# Nitride polished through its oxide skin: margin comments

**Beside the word "skin".** Water converts the surface of silicon nitride into oxide,

$$\mathrm{Si_3N_4+6\,H_2O\;\to\;3\,SiO_2+4\,NH_3}.$$

The system treated here is a model of an LPCVD nitride film in a ceria slurry. Its premises are these:

- The film is $\mathrm{Si_3N_4}$ and the skin is $\mathrm{SiO_2}$, each of uniform density.
- The ammonia leaves, while all silicon of the converted nitride stays in the skin until it is polished off.
- The abrasive takes skin and no bare nitride.

**Beside the symbols.** Two materials are being measured, so each rate needs an owner.

| Symbol | Meaning |
|---|---|
| $h$ | thickness of the skin |
| $g(h)$ | volume of skin formed per area and time |
| $R$ | volume of skin the process removes per area and time while skin is present |
| $u$ | speed at which the boundary between skin and nitride moves into the nitride |
| $b$ | volume of oxide formed per volume of nitride consumed |

Both $g$ and $R$ are speeds counted in oxide. The speed $u$ is counted in nitride.

**Beside $g=B/(A+2h)$.** Let water have concentration $C$ at the outer face of the skin and $C_i$ at the nitride. Take quasi-steady diffusion through the skin with diffusivity $D$, and a first-order reaction with rate constant $k$ at the nitride. The same flux $F$ passes both stages:

$$F=\frac{D(C-C_i)}{h}=kC_i\quad\Rightarrow\quad F=\frac{C}{1/k+h/D}.$$

If forming a unit volume of skin consumes $N$ water molecules, then $g=F/N$, which is

$$g(h)=\frac{B}{A+2h},\qquad A=\frac{2D}{k},\qquad B=\frac{2DC}{N}.$$

Since $N$ refers to a volume of skin, $B/A=kC/N$ is a speed of oxide growth.

## Wrong attempt

**This derivation is wrong; its error is located below.**

> While skin is present, its thickness obeys
>
> $$\frac{dh}{dt}=\frac{B}{A+2h}-R.$$
>
> In the steady state growth balances removal, so
>
> $$h_s=\frac12\left(\frac BR-A\right),\qquad R<\frac BA.$$
>
> The skin keeps its thickness while material leaves at $R$. Therefore the nitride recedes at $u=R$. The fastest possible growth is $B/A$, so the nitride removal rate is capped at $B/A$.

Take the assumed model values $A=$ 2 nm, $B=$ 1.2 nm²/s and $R=$ 0.3 nm/s. The attempt gives a skin of 1 nm and, in 60 s of polishing with the steady skin already present, a nitride loss of 18 nm. The skin thickness is right. The nitride loss is wrong.

## The symptom: silicon goes missing

Count silicon atoms. With mass densities $\rho_N$ and $\rho_{ox}$ and atomic masses $m$, the number of silicon atoms per volume is

$$n_N=\frac{3\rho_N}{3m_{Si}+4m_N},\qquad n_{ox}=\frac{\rho_{ox}}{m_{Si}+2m_O}.$$

The masses are 28.085 amu for Si, 14.007 amu for N and 15.999 amu for O. For assumed densities of 3000 kg/m³ in the nitride and 2200 kg/m³ in the skin, the counts are 38.6 per nm³ in the nitride and 22.1 per nm³ in the skin.

If the nitride receded at $R$, it would release $n_NR$ silicon atoms per area and time. The polished-off skin carries away $n_{ox}R$. The difference, $(n_N-n_{ox})R$, would have to collect in the skin. Over the 60 s this amounts to 299 atoms per nm², whereas the whole steady skin holds 22.1 per nm². A skin of constant thickness and density cannot store the difference, so the attempt violates conservation of silicon.

## The faulty line

The faulty line is "Therefore the nitride recedes at $u=R$." The balance $g=R$ equates two volumes of oxide. It becomes a statement about nitride after division by $b$. The cap inherits the same fault, because $B/A$ is also a speed of oxide growth.

## Mended derivation

**Beside $b$.** Silicon conservation during conversion of a nitride volume $V$ into an oxide volume $bV$ requires $n_NV=n_{ox}bV$. Hence

$$b=\frac{n_N}{n_{ox}}=\frac{3\,(m_{Si}+2m_O)\,\rho_N}{(3m_{Si}+4m_N)\,\rho_{ox}}.$$

The factor 3 is there because one formula unit of nitride yields three of oxide. The assumed densities give $b=$ 1.75.

**Beside "recedes".** In time $dt$ the boundary consumes a nitride thickness $u\,dt$ and creates an oxide thickness $bu\,dt$. Thus, at every skin thickness,

$$u=\frac{g(h)}{b}=\frac{B}{b(A+2h)}.$$

**Beside the steady state for $R<B/A$.** Setting $dh/dt=0$ gives $g=R$, and therefore

$$h_s=\frac12\left(\frac BR-A\right),\qquad u=\frac Rb.$$

The condition $R<B/A$ is the condition $h_s>0$. The volume ratio is absent from $h_s$ because growth and removal are both counted in oxide.

**Beside the cap.** For $R>B/A$ the formula for $h_s$ turns negative and describes no skin. Return to the rate equation: since $g(h)\le B/A<R$ for every $h\ge0$, any existing skin thins until it is gone. From then on oxide is removed as it forms. The actual removal is $B/A$, although the process could take $R$. Both regimes, joined at $R=B/A$, are contained in

$$\boxed{\,h_s=\max\!\left[0,\tfrac12\left(\tfrac BR-A\right)\right],\qquad u=\frac1b\min\!\left(R,\tfrac BA\right)\,}$$

In the capped regime a further increase of $R$ leaves $u$ unchanged as long as $A$, $B$ and $b$ stay fixed.

The plot below shows the steady nitride recession against $R$, from the mended derivation and from the wrong attempt, with $A=$ 2 nm, $B=$ 1.2 nm²/s and $b=$ 1.75 held fixed. Both curves rise in proportion to $R$ and turn flat at the same rate, $R=B/A$, but the wrong attempt lies higher by the factor $b$ on both sides of it.

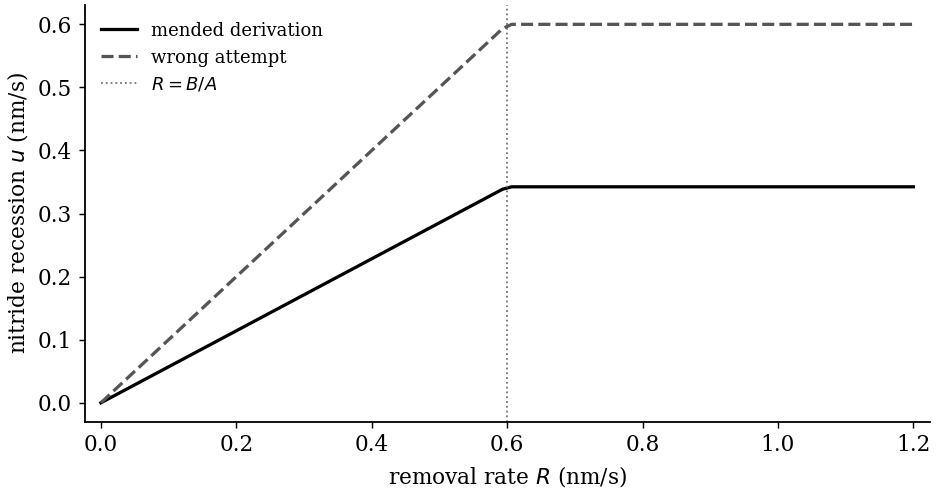

## Size of the error

The second column of values uses a higher assumed removal rate, which lies above $B/A=$ 0.600 nm/s. The losses refer to 60 s in the steady state.

| Quantity | $R=$ 0.3 nm/s | $R=$ 0.9 nm/s |
|---|---:|---:|
| Skin thickness (nm) | 1 | 0 |
| Nitride recession, correct (nm/s) | 0.171 | 0.342 |
| Nitride recession, with the slip (nm/s) | 0.3 | 0.600 |
| Nitride loss, correct (nm) | 10.3 | 20.5 |
| Nitride loss, with the slip (nm) | 18 | 36 |

In both regimes the slip multiplies the recession by $b$, an overestimate of 75.2 % in this model. At the lower rate the loss is overstated by 7.73 nm.

The error reverses its sense when a polishing time is planned. Removing a nitride thickness $d$ at $R<B/A$ takes $bd/R$. Stopping at the slip's time $d/R$ leaves the fraction $1-1/b$ of $d$ in place, here 42.9 %.

## Comments on the steps between the lines

**Beside "steady": how long does it take?** For $R<B/A$, the rate equation can be written with the distance from the steady thickness:

$$\frac{dh}{dt}=\frac{2R(h_s-h)}{A+2h}.$$

Using $A+2h=B/R-2(h_s-h)$ and starting from bare nitride, integration gives

$$t=-\frac{B}{2R^2}\ln\!\left(1-\frac h{h_s}\right)-\frac hR.$$

At $R=$ 0.3 nm/s the skin reaches the fraction 0.99 of its steady thickness after 27.4 s. Linearising about $h_s$ shows that small deviations decay as $e^{-t/\tau}$ with $\tau=B/(2R^2)$, here 6.67 s. The negative sign of the linearised rate proves that the steady skin is stable.

**Beside "the skin thins until it is gone".** Suppose the steady skin $h_s$ has formed at the lower rate, and the removal rate is then raised to $R'>B/A$. Define $q=\tfrac12(A-B/R')>0$. The clearing time is

$$t_c=\int_0^{h_s}\frac{dh}{R'-B/(A+2h)}=\frac{h_s}{R'}+\frac{B}{2R'^2}\ln\!\left(1+\frac{h_s}{q}\right).$$

For $R'=$ 0.9 nm/s this is 2.14 s. Thereafter the nitride recedes at its cap.

**Beside "nitride loss" when the skin is still changing.** Let $w$ be the nitride thickness consumed in time $t$ and $\Delta h$ the change of skin thickness. While skin is removed at $R$, the oxide formed is either polished off or still present:

$$bw=Rt+\Delta h.$$

The outer surface drops by

$$w-\Delta h=\frac{Rt-(b-1)\Delta h}{b}.$$

Since $b>1$ here, a growing skin makes the nitride loss larger than $Rt/b$ and the surface drop smaller than $Rt/b$. For the bare start followed for 27.4 s, the nitride loss is 5.26 nm and the surface drop is 4.27 nm. Once $\Delta h$ stops changing, both boundaries move at $R/b$.

**Beside a removal rate obtained from total film thickness.** In the steady state with $R\le B/A$, the total thickness of nitride plus skin falls at $s=R/b$. This $s$ is already the nitride recession and must not be divided by $b$ again. To find the skin thickness for $R<B/A$, convert it back to oxide with $R=bs$:

$$h_s=\frac12\left(\frac B{bs}-A\right).$$

Inserting $s$ in place of $R$ is the same slip in reverse. It adds $(b-1)B/(2R)$ to the skin thickness. In the model at the lower rate, it gives 2.50 nm instead of 1 nm.

**Beside selectivity.** Let a neighbouring oxide film be removed at the same $R$ as the skin, and define selectivity as oxide recession divided by nitride recession. Then

$$S=\frac Ru=\begin{cases}b,&R\le B/A,\\[2pt] bAR/B,&R>B/A.\end{cases}$$

The two assumed rates give $S=$ 1.75 and $S=$ 2.63. With the slip, the first value would be 1: the two films would appear to recede together, although the same volume of removed oxide corresponds to a smaller volume of consumed nitride. Below the cap the selectivity comes from the volume ratio. Above it, the limited supply of skin adds the factor $AR/B$.